# Valence force constants of a linear symmetric XY₂ molecule: limits and scaling

The three harmonic wavenumbers of a linear molecule Y–X–Y, once assigned to their modes, determine its two stretching constants and the ratio of its bending constant to the squared bond length. Apart from an overall scale, the spectrum depends on three dimensionless numbers: a mass ratio, a stretch–stretch coupling and a bending stiffness.

## Premises and notation

The nuclei are point masses $m_Y, m_X, m_Y$ on one potential surface that is independent of the masses (Born–Oppenheimer approximation). The molecule is isolated, and overall translation and rotation are excluded. The equilibrium is linear and centrosymmetric, with bond length $r$. Displacements are small compared with $r$, and the potential is kept to second order:

$$V=\tfrac{1}{2} f_r(\Delta r_1^2+\Delta r_2^2)+f_{rr}\,\Delta r_1\Delta r_2+\tfrac{1}{2} f_a(\alpha_x^2+\alpha_y^2).$$

Here $\Delta r_1,\Delta r_2$ are the bond extensions, and $\alpha_x,\alpha_y$ are the deviations from linearity, in radians, in two perpendicular planes through the axis. Thus $f_a$ is an energy, while $f_r$, $f_{rr}$ and $k_a=f_a/r^2$ are forces per length. The equilibrium is stable: $f_r>|f_{rr}|$ and $f_a>0$.

Mode 1 is the symmetric stretch, mode 2 the doubly degenerate bend and mode 3 the antisymmetric stretch. Each has a harmonic wavenumber $\omega_i$, and $\lambda_i=(2\pi c\,\omega_i)^2$ with $c$ the speed of light. The scale and the dimensionless parameters are

$$\omega_0=\frac{1}{2\pi c}\sqrt{\frac{f_r}{m_Y}},\qquad \rho=\frac{2{m_Y}}{m_X},\qquad \kappa=\frac{f_{rr}}{f_r},\qquad \beta=\frac{k_a}{f_r},$$

with $\rho>0$, $-1<\kappa<1$ and $\beta>0$.

## Statements

### 1. Wavenumbers and force constants

$$\lambda_1=\frac{f_r+f_{rr}}{m_Y},\qquad \lambda_2=\frac{2k_a(1+\rho)}{m_Y},\qquad \lambda_3=\frac{(f_r-f_{rr})(1+\rho)}{m_Y}.\tag{1}$$

For given masses and a given assignment, any three positive wavenumbers correspond to one stable set of constants:

$$f_r=\frac{m_Y}{2}\left(\lambda_1+\frac{\lambda_3}{1+\rho}\right),\quad f_{rr}=\frac{m_Y}{2}\left(\lambda_1-\frac{\lambda_3}{1+\rho}\right),\quad k_a=\frac{m_Y\lambda_2}{2(1+\rho)}.\tag{2}$$

The constant $f_a=k_ar^2$ requires the bond length as a further datum.

### 2. Scaling

$$\frac{\omega_1}{\omega_0}=\sqrt{1+\kappa},\qquad \frac{\omega_2}{\omega_0}=\sqrt{2\beta(1+\rho)},\qquad \frac{\omega_3}{\omega_0}=\sqrt{(1-\kappa)(1+\rho)}.\tag{3}$$

Multiplying all masses by $s$ multiplies every wavenumber by $s^{-1/2}$, and multiplying all force constants by $s$ multiplies it by $s^{1/2}$. Multiplying $r$ by $s$ at fixed $f_r,f_{rr},f_a$ divides $\omega_2$ by $s$ and leaves the stretches unchanged.

### 3. Heavy and light central atom

The wavenumber $\omega_1$ is independent of $m_X$. For a heavy centre, $\rho\ll1$,

$$\omega_3=\frac{1}{2\pi c}\sqrt{\frac{f_r-f_{rr}}{m_Y}}\left[1+\frac{\rho}{2}+O(\rho^2)\right],\tag{4}$$

and for a light centre, $\rho\gg1$,

$$\omega_3=\frac{1}{2\pi c}\sqrt{\frac{2(f_r-f_{rr})}{m_X}}\left[1+\frac{1}{2\rho}+O(\rho^{-2})\right].\tag{5}$$

The same expansions hold for $\omega_2$ with $2k_a$ in place of $f_r-f_{rr}$. The two-term brackets exceed the full values by less than $\rho^2/8$ and $1/(8\rho^2)$, respectively.

In modes 2 and 3 the central atom carries the fraction $\sigma=\rho/(1+\rho)$ of the kinetic energy, and the isotope exponents are

$$\frac{\partial\ln\omega_{2,3}}{\partial\ln m_X}=-\frac{\sigma}{2},\qquad \frac{\partial\ln\omega_{2,3}}{\partial\ln m_Y}=-\frac{1-\sigma}{2}.\tag{6}$$

The crossover lies at $\rho=1$, that is $m_Y=m_X/2$. There $\sigma=1/2$, and the leading terms of (4) and (5) coincide, a factor $\sqrt2$ below the full value.

### 4. Weak and strong stretch–stretch coupling

Define $\kappa_c=\rho/(2+\rho)$, $u=\operatorname{artanh}\kappa$ and $u_c=\operatorname{artanh}\kappa_c$. Then

$$\frac{\omega_3}{\omega_1}=\sqrt{\frac{(1+\rho)(1-\kappa)}{1+\kappa}}=e^{\,u_c-u}.\tag{7}$$

The stretches cross at $\kappa=\kappa_c$, and $\omega_3>\omega_1$ for $\kappa<\kappa_c$. The limiting forms are:

| Regime | Expansion |
|---|---|
| $\kappa\to0$ | $\omega_3/\omega_1=\sqrt{1+\rho}\,[1-\kappa+\kappa^2/2+O(\kappa^3)]$ |
| $\kappa\to\kappa_c$ | $\omega_3/\omega_1=1-(\kappa-\kappa_c)/(1-\kappa_c^2)+O((\kappa-\kappa_c)^2)$ |
| $\delta=1-\kappa\to0$ | $\omega_3/\omega_1=\sqrt{(1+\rho)\delta/2}\,[1+\delta/4+O(\delta^2)]$ |
| $\delta=1+\kappa\to0$ | $\omega_1/\omega_3=\sqrt{\delta/[2(1+\rho)]}\,[1+\delta/4+O(\delta^2)]$ |

When $\rho$ and $\kappa$ are both small, $\omega_3-\omega_1=\omega_0(\rho/2-\kappa)$ to first order. Recoil of the centre then dominates the splitting for $|\kappa|<\rho/2$, and the potential coupling dominates for $|\kappa|>\rho/2$.

Exchanging the assignments of the two stretching wavenumbers gives a second stable field, with

$$\operatorname{artanh}\kappa'=2u_c-u.\tag{8}$$

The two fields lie on opposite sides of $\kappa_c$ and merge at the crossing.

### 5. Soft and stiff bend

At fixed $\omega_0$, $\rho$ and $\kappa$, the law $\omega_2\propto\beta^{1/2}$ holds for all $\beta>0$ with no correction term. The bend crosses modes 1 and 3 at

$$\beta_{21}=\frac{1+\kappa}{2(1+\rho)},\qquad \beta_{23}=\frac{1-\kappa}{2}.\tag{9}$$

It is the lowest mode below both values and the highest above both. The ratio $\omega_2/\omega_3$ is independent of the masses. Two bending quanta have the energy of one symmetric-stretch quantum, $2\omega_2=\omega_1$, at $\beta=\beta_{21}/4$.

### 6. Range of the small-displacement premise

Planck's constant adds one dimensionless number, $\varepsilon=\hbar/(r^2\sqrt{f_rm_Y})$. With $s_{1,3}=(\Delta r_1\pm\Delta r_2)/\sqrt2$, the ground-state mean squares are

$$\frac{\langle s_1^2\rangle}{r^2}=\frac{\varepsilon}{2\sqrt{1+\kappa}},\quad \frac{\langle s_3^2\rangle}{r^2}=\frac{\varepsilon}{2}\sqrt{\frac{1+\rho}{1-\kappa}},\quad \langle\alpha_x^2+\alpha_y^2\rangle=\varepsilon\sqrt{\frac{2(1+\rho)}{\beta}}.\tag{10}$$

These are small compared with 1 when

$$1+\kappa\gg\frac{\varepsilon^2}{4},\qquad 1-\kappa\gg\frac{\varepsilon^2(1+\rho)}{4},\qquad \beta\gg\beta_q=2\varepsilon^2(1+\rho).\tag{11}$$

The limits $\kappa\to\pm1$, $\beta\to0$ and $\rho\to\infty$ are to be taken within these bounds.

### 7. Sensitivity of the inversion

Let the wavenumbers inserted in (2) have relative errors $e_1,e_2,e_3$, each of magnitude at most $\eta<1$. To first order,

$$\frac{\Delta f_r}{f_r}=(1+\kappa)e_1+(1-\kappa)e_3,\quad \frac{\Delta f_{rr}}{f_r}=(1+\kappa)e_1-(1-\kappa)e_3,\quad \frac{\Delta k_a}{k_a}=2e_2.\tag{12}$$

The worst-case relative errors are $2\eta$ for $f_r$ and $k_a$, and $2\eta/|\kappa|$ for $f_{rr}$. To all orders in $\eta$, the sign of $f_{rr}$ is recovered for every admissible error if and only if $|\kappa|>2\eta/(1+\eta^2)$.

## Proofs

**Statement 1.** Place the atoms Y, X, Y at $z=-r,0,r$ and label their displacements 1, 0, 2. Since $V$ has no linear term, the internal coordinates are needed to first order:

$$\Delta r_1=z_0-z_1,\qquad \Delta r_2=z_2-z_0,\qquad \alpha_x=\frac{x_1+x_2-2x_0}{r},$$

and likewise for $\alpha_y$. Rotation about the axis turns $(\alpha_x,\alpha_y)$ as a vector, so the angles enter the quadratic potential through $\alpha_x^2+\alpha_y^2$ and do not couple to the stretches. Inversion exchanges the bonds and makes their diagonal constants equal. The stated $V$ is therefore the general quadratic field.

With the bond tensions $t_1=f_r\Delta r_1+f_{rr}\Delta r_2$ and $t_2=f_{rr}\Delta r_1+f_r\Delta r_2$, Newton's equations along the axis read

$$m_Y\ddot z_1=t_1,\qquad m_X\ddot z_0=t_2-t_1,\qquad m_Y\ddot z_2=-t_2.$$

Forming the sum and difference of the extensions gives

$$\ddot s_1=-\frac{f_r+f_{rr}}{m_Y}\,s_1,\qquad \ddot s_3=-(f_r-f_{rr})\left(\frac1{m_Y}+\frac2{m_X}\right)s_3.$$

Across the axis, $m_Y\ddot x_1=m_Y\ddot x_2=-f_a\alpha_x/r$ and $m_X\ddot x_0=2f_a\alpha_x/r$. Hence

$$\ddot\alpha_x=-\frac{2f_a}{r^2}\left(\frac1{m_Y}+\frac2{m_X}\right)\alpha_x,$$

and $\alpha_y$ obeys the same equation. Because $1/m_Y+2/m_X=(1+\rho)/m_Y$, these four oscillators give (1). Adding and subtracting $f_r+f_{rr}=m_Y\lambda_1$ and $f_r-f_{rr}=m_Y\lambda_3/(1+\rho)$, and solving the bending relation for $k_a$, gives (2). Both combinations and $k_a$ are positive, which is the stability condition.

**Statement 2.** The seven quantities $\lambda_i,f_r,f_{rr},f_a,r,m_X,m_Y$ involve three independent dimensions. By Buckingham's theorem they form four independent groups, which may be taken as $\lambda_im_Y/f_r$, $\rho$, $\kappa$ and $\beta$. Dividing (1) by $f_r/m_Y$ gives (3). A common factor in the masses or in the force constants changes $\omega_0$ and leaves $\rho,\kappa,\beta$ fixed, while $r$ enters through $\beta\propto r^{-2}$.

**Statement 3.** For $x>0$ the second derivative of $\sqrt{1+x}$ lies between $-1/4$ and 0. Taylor's theorem then gives

$$0<1+\frac x2-\sqrt{1+x}<\frac{x^2}{8}.$$

Setting $x=\rho$ in (3) proves (4) and its bound. Writing $\sqrt{1+\rho}=\sqrt\rho\,\sqrt{1+1/\rho}$, with $\rho/m_Y=2/m_X$ and $x=1/\rho$, proves (5) and its bound.

In mode 3 the condition $s_1=0$ makes the two Y displacements equal. In mode 2 the absence of overall rotation does the same. If each Y atom moves by $d$, the fixed centre of mass requires X to move by $-\rho d$. The kinetic energy fraction on X is thus $m_X\rho^2/(m_X\rho^2+2{m_Y})=\rho/(1+\rho)$. Logarithmic differentiation of $\omega_{2,3}\propto(1/m_Y+2/m_X)^{1/2}$ gives (6).

**Statement 4.** The first form of (7) follows from (3). The second follows from $(1+\kappa)/(1-\kappa)=e^{2u}$ and $(1+\kappa_c)/(1-\kappa_c)=1+\rho=e^{2u_c}$. Expanding $e^{-u}$ with $u=\kappa+O(\kappa^3)$ gives the first row of the table, and $du/d\kappa=1/(1-\kappa^2)$ gives the second. The last two rows follow from

$$\sqrt{\frac{\delta}{2-\delta}}=\sqrt{\frac\delta2}\left(1-\frac\delta2\right)^{-1/2}=\sqrt{\frac\delta2}\left[1+\frac\delta4+O(\delta^2)\right].$$

For small $\rho$ and $\kappa$, (3) gives $\omega_3/\omega_0=1+\rho/2-\kappa/2$ and $\omega_1/\omega_0=1+\kappa/2$ to first order, whose difference is the stated splitting.

Exchanging the two wavenumbers inverts the ratio in (7), so $u_c-u'=-(u_c-u)$, which is (8). Statement 1 guarantees that the second field is stable. Isotopic substitution of X distinguishes the assignments, because it shifts $\omega_3$ and leaves $\omega_1$ fixed.

**Statement 5.** Equation (3) gives $(\omega_2/\omega_1)^2=\beta/\beta_{21}$ and $(\omega_2/\omega_3)^2=\beta/\beta_{23}$ with the values (9). The second ratio contains no mass. Setting either ratio to 1 locates a crossing, and setting the first to $1/4$ gives $2\omega_2=\omega_1$.

**Statement 6.** An oscillator with potential $f_q q^2/2$ has the ground-state mean potential energy $\hbar\sqrt\lambda/4$, so $\langle q^2\rangle=\hbar\sqrt\lambda/(2f_q)$. The stiffnesses are $f_r(1+\kappa)$ for $s_1$, $f_r(1-\kappa)$ for $s_3$, and $\beta f_rr^2$ for each angle. Inserting (1) and adding the two bending components gives (10). Each expression in (10) reaches 1 where the corresponding inequality in (11) becomes an equality.

**Statement 7.** The errors multiply $f_r(1+\kappa)$ by $(1+e_1)^2$, $f_r(1-\kappa)$ by $(1+e_3)^2$ and $k_a$ by $(1+e_2)^2$. Linearising gives (12). The weights $1\pm\kappa$ are positive and sum to 2, which gives the worst cases.

By (7), the errors shift $u$ by $\ln[(1+e_1)/(1+e_3)]$, whose extreme values are $\pm2\operatorname{artanh}\eta$. The sign of $u$, which is that of $f_{rr}$, survives all such shifts precisely when $|u|>2\operatorname{artanh}\eta$. Taking the hyperbolic tangent gives the stated threshold.

## Numbers for a model with the masses of CS₂

The model is a process-gas molecule with the masses of ¹²C³²S₂, given as $m_X$ = 12 amu and $m_Y$ = 31.972 amu. Its assumed harmonic wavenumbers are $\omega_1$ = 670 cm⁻¹, $\omega_2$ = 400 cm⁻¹ and $\omega_3$ = 1550 cm⁻¹, and its assumed bond length is 0.16 nm. All results below belong to this model.

**Force field.** Equation (2) and the definitions give:

| Quantity | Value | Parameter | Value |
|---|---|---|---|
| $f_r$ | 780 N/m | $\omega_0$ | 644 cm⁻¹ |
| $f_{rr}$ | 65.3 N/m | $\rho$ | 5.33 |
| $k_a$ | 23.8 N/m | $\kappa$ | 0.0836 |
| $f_a$ | 6.10 × 10⁻¹⁹ J | $\beta$ | 0.0305 |

**Mass regime.** The model lies on the light-centre side, and carbon carries 84.2 % of the kinetic energy in modes 2 and 3. The next table varies $m_X$ at fixed $m_Y$ and force constants, so $\omega_1$ keeps its value. The last two columns use (4) for $\rho\le1$ and (5) for $\rho>1$. Wavenumbers are in cm⁻¹.

| $\rho$ | $\omega_2$ | $\omega_3$ | $\omega_3$, leading term | $\omega_3$, two terms |
|---|---|---|---|---|
| 0.1 | 166.8 | 646.2 | 616.1 | 646.9 |
| 1 | 224.9 | 871.3 | 616.1 | 924.2 |
| 5.33 (CS₂ masses) | 400.0 | 1550.0 | 1422.3 | 1555.7 |
| 30 | 885.3 | 3430.5 | 3374.7 | 3431.0 |

At the CS₂ masses the two-term form exceeds $\omega_3$ by 5.7 cm⁻¹, within the bound of 6.3 cm⁻¹ from Statement 3.

The curves of $\omega_2$ and $\omega_3$ run parallel on logarithmic axes, turning from a plateau for a heavy centre to a rise as $\rho^{1/2}$ for a light one, as $m_X$ is varied with $m_Y$ = 31.972 amu and the model's force constants held fixed. The leading terms of (4) and (5) are the two asymptotes of $\omega_3$ and meet at $\rho=1$, a factor $\sqrt2$ below it. The symmetric stretch stays at 670 cm⁻¹ and is crossed by $\omega_3$ at $\rho$ = 0.182 and by $\omega_2$ at $\rho$ = 16.8.

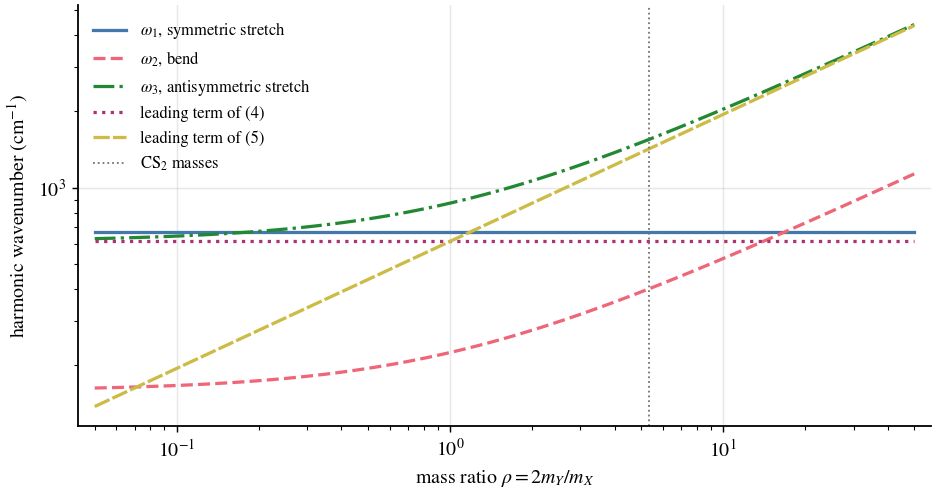

**Coupling regime.** The ratio $\omega_3/\omega_1$ is 2.313. The weak-coupling series gives 2.516 at zeroth order, 2.305 at first order and 2.314 at second order.

**Crossovers.** Each entry below varies one parameter and holds the other two at their model values. The last column follows by solving (7) and (9) for $\rho$.

| Condition | Reached by changing the field | Reached by changing the mass ratio |
|---|---|---|
| $\omega_3=\omega_1$ | $\kappa$ = 0.727 | $\rho=2\kappa/(1-\kappa)$ = 0.182 |
| $2\omega_2=\omega_1$ | $\beta$ = 0.0214 | $\rho=(1+\kappa)/(8\beta)-1$ = 3.44 |
| $\omega_2=\omega_1$ | $\beta$ = 0.0856 | $\rho=(1+\kappa)/(2\beta)-1$ = 16.8 |
| $\omega_2=\omega_3$ | $\beta$ = 0.458 | no crossing |

The model has $\kappa<\kappa_c$ and $\beta_{21}/4<\beta<\beta_{21}$, so $\omega_2<\omega_1<\omega_3$ and $2\omega_2>\omega_1$.

**Assignment.** Exchanging the stretches gives the second field, with $f_r$ = 2330 N/m, $f_{rr}$ = 2196 N/m and $\kappa'$ = 0.943. Substituting ¹³C, of given mass 13.003 amu, multiplies $\omega_2$ and $\omega_3$ by 0.9670. With the original field the upper stretch falls by 51.2 cm⁻¹ and the lower is fixed. With the second field the lower stretch falls by 22.1 cm⁻¹ and the upper is fixed.

**Amplitudes.** The quantum parameter is $\varepsilon$ = 6.40 × 10⁻⁴. By (10), the root-mean-square values of $s_1/r$ and $s_3/r$ are 0.0175 and 0.0290, and that of the bending angle is 0.114 rad. The bending stiffness exceeds $\beta_q$ = 5.2 × 10⁻⁶ by more than three orders of magnitude, and all three conditions (11) are met.

**Sensitivity.** For an assumed error bound of 1 % on each wavenumber, the first-order worst-case errors are 2.0 % in $f_r$ and $k_a$, and 24 % in $f_{rr}$. The coupling $\kappa$ = 0.0836 exceeds the threshold 0.0200, so the positive sign of $f_{rr}$ is recovered for every error within this bound.